Hi Nilufar,

Take $b\approx0.20$ bohr⁻¹ into the production run, and rank your trial functions by the mean of their 100 energies, not by the lowest. The same samples serve for both, so the change costs you nothing. The reason shows in our two-electron test case, a harmonic trap whose ground-state energy $E_0$ is known to be exactly 2 hartree. The parameter $b$ sets how the trial function depends on the distance between the electrons. The curves come from numerical integration and assume independent, normally distributed errors.

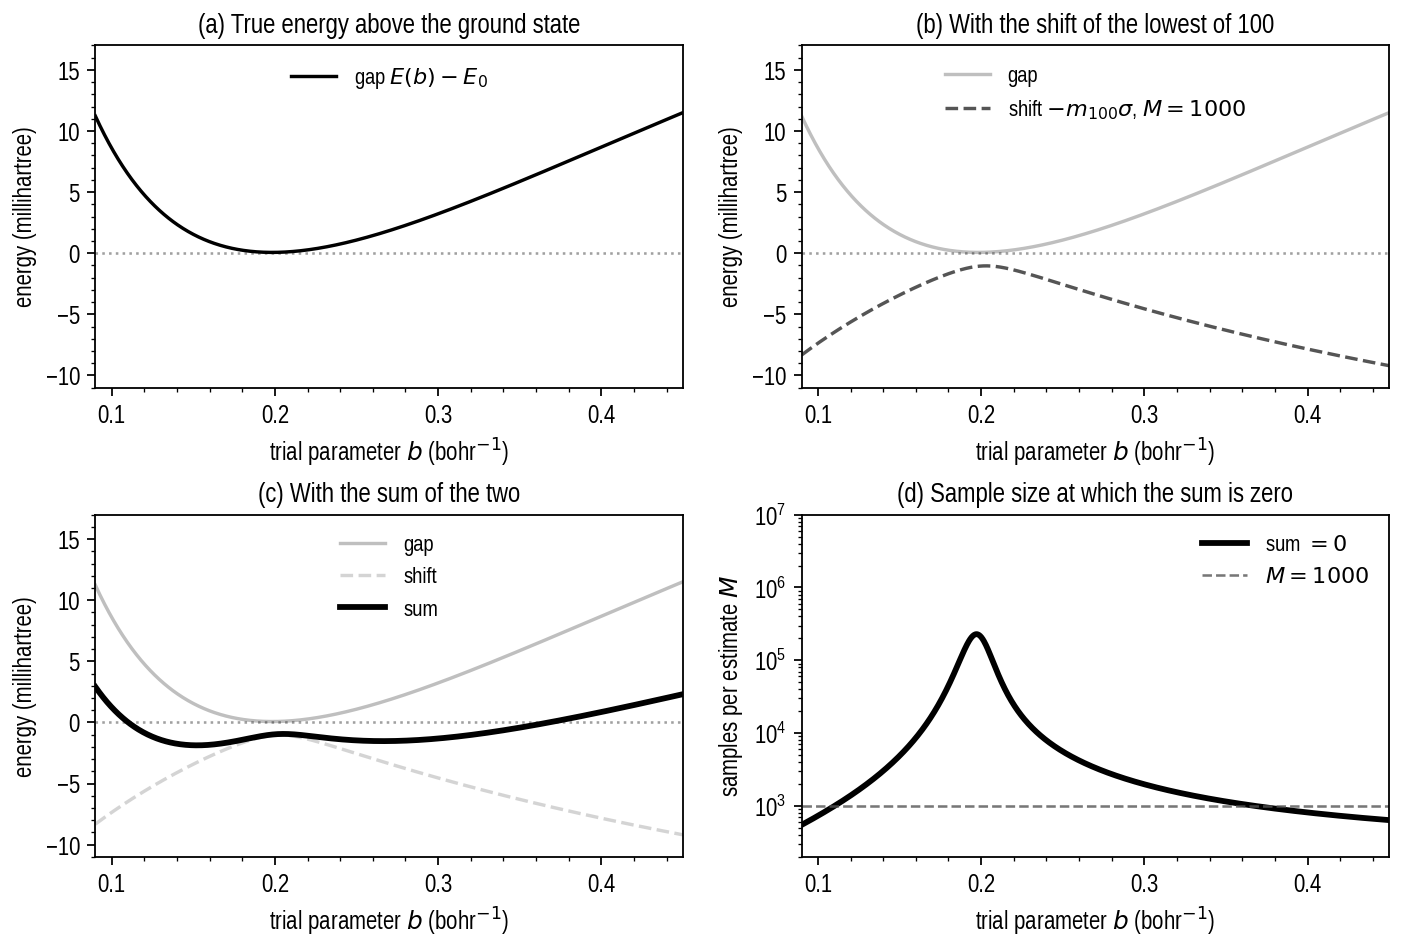

**Panel (a)** is what you want to minimize: the true energy $E(b)$ of each trial function, measured from $E_0$. It has one minimum, and that is your $b$.

**Panel (b)** adds the noise. One estimate averages the local energy $H\psi/\psi$ over $M=1000$ samples and has a standard error $\sigma$. The lowest of 100 such estimates lies on average $m_{100}\sigma$ below the true energy, with $m_{100}=2.51$. The dashed curve is therefore also a plot of $\sigma$: at its top the shift is about −1.0 millihartree, so $\sigma\approx1.0/2.51\approx0.4$ millihartree. Away from the top the noise grows on both sides, because a poorer trial function has a more uneven local energy.

**Panel (c)** adds the two, which gives the average result of ranking by the lowest value. Follow the thick curve to its lowest point, read off $b$, and then go straight up to the grey gap curve. That is the function your ranking would favour, and its true energy is more than 1 millihartree above $E_0$. The best function sits on the small hump between the two dips.

The hump has a general origin. For a small error in the wave function, the energy gap grows as the square of that error, but the scatter of the local energy grows in proportion to it. On leaving the optimum, the noise thus gains first and pulls the lowest value down. Only further out does the gap catch up and lift the sum again.

The mean of the 100 estimates has no such shift, and its standard error is $\sigma/10$. At the left dip the shift is roughly −3.2 millihartree, so $\sigma\approx1.3$ and the mean is good to about 0.13 millihartree. The true difference from the best function is about ten times that, so the means will separate the two clearly.

**Panel (d)** answers your other question, whether a larger $M$ would let you quote the lowest value as an upper bound to $E_0$. The curve gives the $M$ at which the average lowest value just reaches $E_0$. It meets the dashed line at the same two $b$ where the thick curve in (c) crosses zero. Its peak is at the good end of your scan: the better the function, the smaller the gap left to absorb the noise.

The peak also gives you a number that (a) is too coarse to show. Read its height and divide by 1000; the square root, about 15, is the factor by which the shift must shrink to match the gap. The gap at the best $b$ is then about $1.0/15\approx0.07$ millihartree.

I wouldn't pay for that $M$. A hundred estimates of that size need more than ten million samples, and single lowest values would still often fall below $E_0$. Instead, fix $b$ from the means, draw 100,000 new samples there, and quote that energy with its error bar, whatever it turns out to be. The standard error will be about 0.04 millihartree, and because the new samples had no part in choosing $b$, the selection can't bias the result.

Best,
Mateus